# Three-halves onset of gate-oxide loss under sinusoidal bias

During an HBr/O₂ overetch, gate oxide starts to be lost when the crest of the ion energy rises above the oxide threshold. A model with one parabolic crest and a linear yield gives the onset law in closed form.

## Premises and conventions

All ions are treated as one species. They arrive at a constant rate, and their impact energy follows the bias period as

$$E(\varphi)=E_{\mathrm{th}}+D-a(1-\cos\varphi),\qquad -\pi<\varphi\le\pi .$$

Here $\varphi$ is the arrival phase measured from the crest, $a$ is the half-width of the energy distribution, $E_{\mathrm{th}}$ is the oxide threshold and $D$ is the excess of the upper edge over the threshold, with $0<D<2a$. Uniform phase gives the arcsine distribution: with $u=E_{\mathrm{th}}+D-E$, its density is $1/[\pi\sqrt{u(2a-u)}]$ for $0<u<2a$.

The yield $Y$ counts oxide formula units removed per ion:

$$Y(E)=A\left(\sqrt{E}-\sqrt{E_{\mathrm{th}}}\right)\ \text{for }E>E_{\mathrm{th}},\qquad Y=0\ \text{otherwise.}$$

The numbers use $a$ = 10 eV and a bias frequency $f$ = 13.56 MHz. The threshold $E_{\mathrm{th}}$ = 25 eV and the coefficient $A$ = 0.02 eV$^{-1/2}$ are assumed, so the yields below belong to the model.

## The one-crest model

Replace the cosine crest by its parabola and the yield by its tangent at threshold:

$$E=E_{\mathrm{th}}+D-\frac{a\varphi^2}{2},\qquad Y=\frac{A\,(E-E_{\mathrm{th}})}{2\sqrt{E_{\mathrm{th}}}}\ \text{for }E>E_{\mathrm{th}} .$$

Ions remove oxide for $|\varphi|<\varphi_0=\sqrt{2D/a}$. This window fits within one period because $D<2a$ gives $\varphi_0<2<\pi$. The model's mean yield is

$$\bar Y_0=\frac{1}{2\pi}\int_{-\varphi_0}^{\varphi_0}\frac{A}{2\sqrt{E_{\mathrm{th}}}}\left(D-\frac{a\varphi^2}{2}\right)d\varphi .$$

The integral of the bracket is $\tfrac43D\varphi_0$, hence

$$\boxed{\bar Y_0=\frac{2A\,D^{3/2}}{3\pi\sqrt{2aE_{\mathrm{th}}}}}$$

The exponent has two parts. The mean excess energy inside the window is $2D/3$, which contributes one power of $D$. The fraction of the period inside the window is $\varphi_0/\pi$, which contributes $D^{1/2}$. Doubling $D$ therefore multiplies the model's oxide loss by $2^{3/2}$ = 2.83.

The window lasts $\varphi_0/(\pi f)$. For $D$ = 1 eV this is 10.5 ns out of a period of 73.7 ns. The frequency sets this duration but cancels from the mean yield at fixed $a$ and $D$.

## Comparison with the full sinusoid

Now restore the cosine and the square-root yield. Substitute $a(1-\cos\varphi)=Ds^2$ on the half-crest $\varphi>0$, so that

$$d\varphi=\frac{2\sqrt D\,ds}{\sqrt{2a-Ds^2}} .$$

Also use

$$\sqrt{E_{\mathrm{th}}+\delta}-\sqrt{E_{\mathrm{th}}}=\frac{\delta}{\sqrt{E_{\mathrm{th}}+\delta}+\sqrt{E_{\mathrm{th}}}},\qquad \delta=D(1-s^2).$$

The full mean yield $\bar Y$, divided by the one-crest result, becomes

$$\frac{\bar Y}{\bar Y_0}=\frac32\int_0^1(1-s^2)\,
\frac{1}{\sqrt{1-Ds^2/(2a)}}\,
\frac{2\sqrt{E_{\mathrm{th}}}}{\sqrt{E_{\mathrm{th}}+D(1-s^2)}+\sqrt{E_{\mathrm{th}}}}\,ds .$$

The weight $\tfrac32(1-s^2)$ integrates to 1. The first fraction lies between 1 and $1/\sqrt{1-D/(2a)}$, and the second lies between $2\sqrt{E_{\mathrm{th}}}/(\sqrt{E_{\mathrm{th}}+D}+\sqrt{E_{\mathrm{th}}})$ and 1. All these bounds tend to 1 as $D\to0$ at fixed $a$ and $E_{\mathrm{th}}$. Thus $\bar Y/\bar Y_0\to1$: the boxed formula is an identity for the one-crest model and the leading onset law for the full sinusoid.

Expanding the two fractions to first order in $D$, with the weighted mean of $s^2$ equal to $1/5$, gives

$$\frac{\bar Y}{\bar Y_0}=1+\frac{D}{20a}-\frac{D}{5E_{\mathrm{th}}}+O(D^2).$$

The flattening of the cosine away from its crest raises the yield relative to the parabola. The curvature of the square root lowers it relative to the tangent. The two first-order terms cancel at $E_{\mathrm{th}}=4a$.

| $D$ (eV) | One-crest $\bar Y_0$ | Full $\bar Y$ | $\bar Y/\bar Y_0$ |
|---:|---:|---:|---:|
| 0.5 | 6.711 × 10⁻⁵ | 6.701 × 10⁻⁵ | 0.99855 |
| 1 | 1.898 × 10⁻⁴ | 1.893 × 10⁻⁴ | 0.99719 |
| 2 | 5.368 × 10⁻⁴ | 5.340 × 10⁻⁴ | 0.99475 |

For these parameters the full yield is below the one-crest yield in every row.

The plot below shows $\bar Y/\bar Y_0$ against $D$ at $a$ = 10 eV, for $E_{\mathrm{th}}$ = 25 eV with its first-order expansion and for $E_{\mathrm{th}}=4a$ = 40 eV. At the lower threshold the ratio first follows the falling line, then turns upward and exceeds 1 at large $D$. At $E_{\mathrm{th}}=4a$ it leaves 1 with zero slope and then rises.

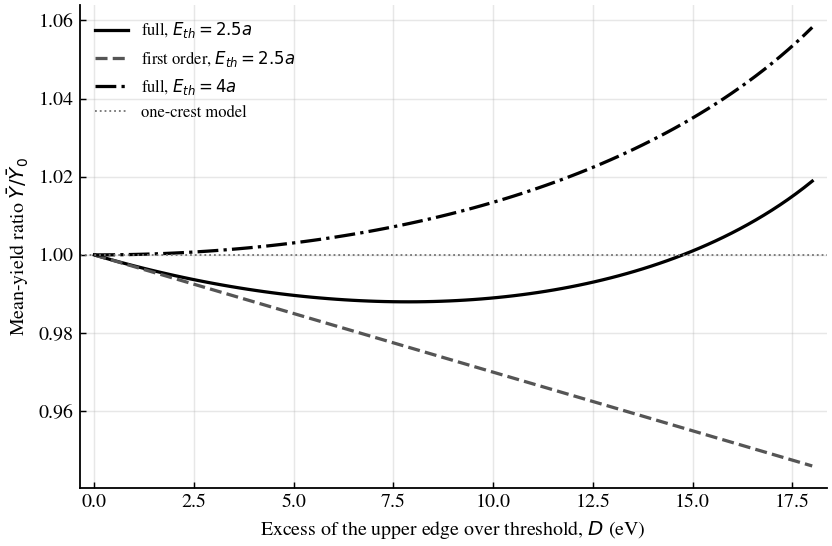

## Setting an energy margin

Solving the boxed formula for the excess gives

$$D=\left(\frac{3\pi\bar Y_0\sqrt{2aE_{\mathrm{th}}}}{2A}\right)^{2/3}.$$

For a chosen yield budget of 10⁻⁴ formula units per ion, the one-crest model allows $D$ = 0.6523 eV. The upper edge may then reach 25.65 eV, which places the mean ion energy at 15.65 eV. At this setting the full sinusoid gives a mean yield of 9.981 × 10⁻⁵, which is within the budget.